Relaxation coefficients from a vibrational temperature

Problem

A capacitive plasma in a model hydrogen gas is held at 100 Pa. The molecules form an unbounded harmonic ladder of nondegenerate vibrational levels v = 0, 1, 2, … with an assumed quantum θ = 6000 K in temperature units, so that the energy of one quantum is k_B θ. The following data were made up for this exercise and rounded as readings are. The second number of each pair is a standard error that includes the rounding.

Vibrational temperature: T_v = 2950 ± 100 K
Relaxation time: τ = 4.2 ± 0.2 ms
Electron density: n_e = (1.1 ± 0.1) × 10¹⁶ m⁻³
Electron temperature: k_B T_e = 3.0 ± 0.2 eV
Gas temperature: T_g = 420 ± 20 K

The time τ comes from a short optical pulse that adds vibrational quanta and leaves n_e, T_e, T_g and the gas density N unchanged. Afterwards the excess in the mean number of quanta decays as exp(−t/τ) while the discharge stays on.

Find the rate coefficients k_e and k_g for the step 1 → 0 in collisions with electrons and with heavy particles. Find also their ratio, and the standard errors of all three.

Premises

Collisions change v by one quantum at a time, and no other process changes v. The coefficients for v → v−1 are v k_e and v k_g. The electrons are Maxwellian at T_e, their collisions leave the rotational state unchanged, and the molecules are treated as at rest in them. Translation and rotation of the gas are in equilibrium at T_g, and the collision partner keeps its own vibrational state. The gas is ideal, with N = p/(k_B T_g) counting all heavy particles. The pressure p and the quantum θ are taken as free of error.

Step 1: upward and downward rates

For electrons of energy ε, microscopic reversibility relates the cross sections of 0 → 1 and 1 → 0 by

ε σ₀₁(ε) = (ε − k_B θ) σ₁₀(ε − k_B θ).

The Maxwellian rate coefficient is proportional to the integral of ε σ(ε) exp(−ε/k_B T_e). Shifting the integration variable by k_B θ gives the upward coefficient k_e exp(−θ/T_e). Detailed balance at T_g likewise gives k_g exp(−θ/T_g) for the gas. Define

a = exp(−θ/T_e), b = exp(−θ/T_g), y = exp(−θ/T_v),
D = n_e k_e + N k_g,
U = n_e k_e a + N k_g b.

A molecule in level v then goes down at the rate vD and up at the rate (v+1)U.

Step 2: the steady state

Let n_v be the population of level v. The net upward flow between v and v+1 is

J_v = (v+1)(U n_v − D n_{v+1}).

In the steady state dn_v/dt = J_{v−1} − J_v = 0. Nothing flows into the ladder from below v = 0, so every J_v vanishes and n_{v+1}/n_v = U/D for all v. This is a Boltzmann distribution with

y = U/D = (n_e k_e a + N k_g b)/(n_e k_e + N k_g).

Thus y is a weighted mean of a and b. Positive coefficients and T_g < T_e require T_g < T_v < T_e, which the data satisfy. The steady state fixes the ratio n_e k_e/(N k_g) but not the two rates separately, because a common factor cancels.

Step 3: the relaxation time

Let m be the mean of v, for populations that fall off fast enough at high v for the sums to converge. Each upward step adds one quantum and each downward step removes one, so

dm/dt = U(m + 1) − D m = U − (D − U)m.

The excess of m over its steady value decays at the rate D − U, whatever the shape of the distribution. Hence 1/τ = D − U. With U = yD this gives

D = 1/[τ(1 − y)], U = y/[τ(1 − y)].

Step 4: inversion

The definitions of D and U are two linear equations for n_e k_e and N k_g. Their solution is

k_e = (y − b)/[n_e τ (1 − y)(a − b)],
k_g = (a − y)/[N τ (1 − y)(a − b)].

The data give a = 0.842, b = 6.25 × 10⁻⁷, y = 0.131 and N = 1.72 × 10²² m⁻³. The two relaxation rates are n_e k_e = 42.6 s⁻¹ and N k_g = 231 s⁻¹, and therefore

k_e = 3.87 × 10⁻¹⁵ m³ s⁻¹,
k_g = 1.34 × 10⁻²⁰ m³ s⁻¹,
ρ = k_e/k_g = 2.89 × 10⁵.

Inserted into the steady-state formula, these coefficients return T_v = 2950 K.

The relaxation rates n_e k_e and N k_g are plotted against the vibrational temperature T_v used in the inversion, with θ = 6000 K, τ = 4.2 ms, k_B T_e = 3.0 eV and T_g = 420 K held fixed. The electron rate rises strongly with T_v, while the heavy-particle rate falls only slowly. At the measured T_v heavy particles dominate, and the two rates would be equal near 6900 K.

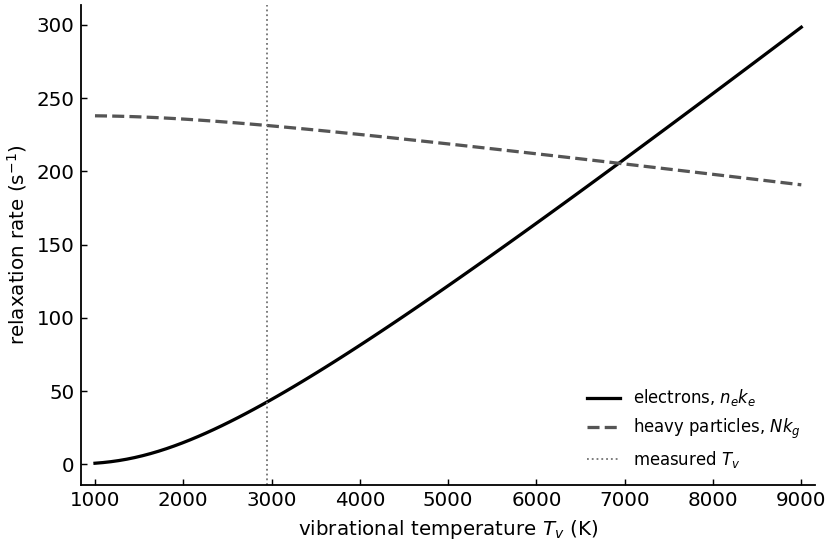

Step 5: how errors carry through

Let δx/x be the relative error of a datum x. To first order,

δk_e/k_e = Σ c_x δx/x, δk_g/k_g = Σ g_x δx/x,

where c_x and g_x are logarithmic derivatives. The exponentials obey δy = y(θ/T_v) δT_v/T_v, and correspondingly for a and b. Differentiating the two solutions gives:

For T_v:
c = (θ/T_v) y(1 − b)/[(y − b)(1 − y)] = 2.34
g = −(θ/T_v) y(1 − a)/[(a − y)(1 − y)] = −0.0682

For T_e:
c = −(θ/T_e) a/(a − b) = −0.172
g = (θ/T_e) a(y − b)/[(a − y)(a − b)] = 0.0317

For T_g:
c = −(θ/T_g) b(a − y)/[(y − b)(a − b)] = −5.76 × 10⁻⁵
g = 1 + (θ/T_g) b/(a − b) = 1.00

For τ: c = g = −1.
For n_e: c = −1, g = 0.

The 1 in the coefficient g for T_g comes from N = p/(k_B T_g) at fixed pressure.

Let s_x be the relative standard error of x. For independent errors in the data,

var(ln k_e) = Σ c_x² s_x²,
var(ln k_g) = Σ g_x² s_x²,
cov(ln k_e, ln k_g) = Σ c_x g_x s_x².

The relative standard errors are 13 % for k_e and 6.7 % for k_g. The largest single contribution to the error of k_e is that of n_e, 9.1 %, followed by that of T_v, 7.9 %.

The two results share data, so their errors are correlated. The ratio has

var(ln ρ) = Σ (c_x − g_x)² s_x² = var(ln k_e) + var(ln k_g) − 2 cov(ln k_e, ln k_g).

The relaxation time drops out of this sum, in agreement with the explicit form ρ = N(y − b)/[n_e(a − y)]. The relative standard error of ρ is 13.2 %. Adding the separate errors of k_e and k_g in quadrature would give 14.7 %, which is too large because the covariance is positive here.

Answer

k_e = 3.87 × 10⁻¹⁵ m³ s⁻¹, with a relative standard error of 13 %
k_g = 1.34 × 10⁻²⁰ m³ s⁻¹, with a relative standard error of 6.7 %
k_e/k_g = 2.89 × 10⁵, with a relative standard error of 13 %

These coefficients belong to the model with the assumed θ and the premises stated above.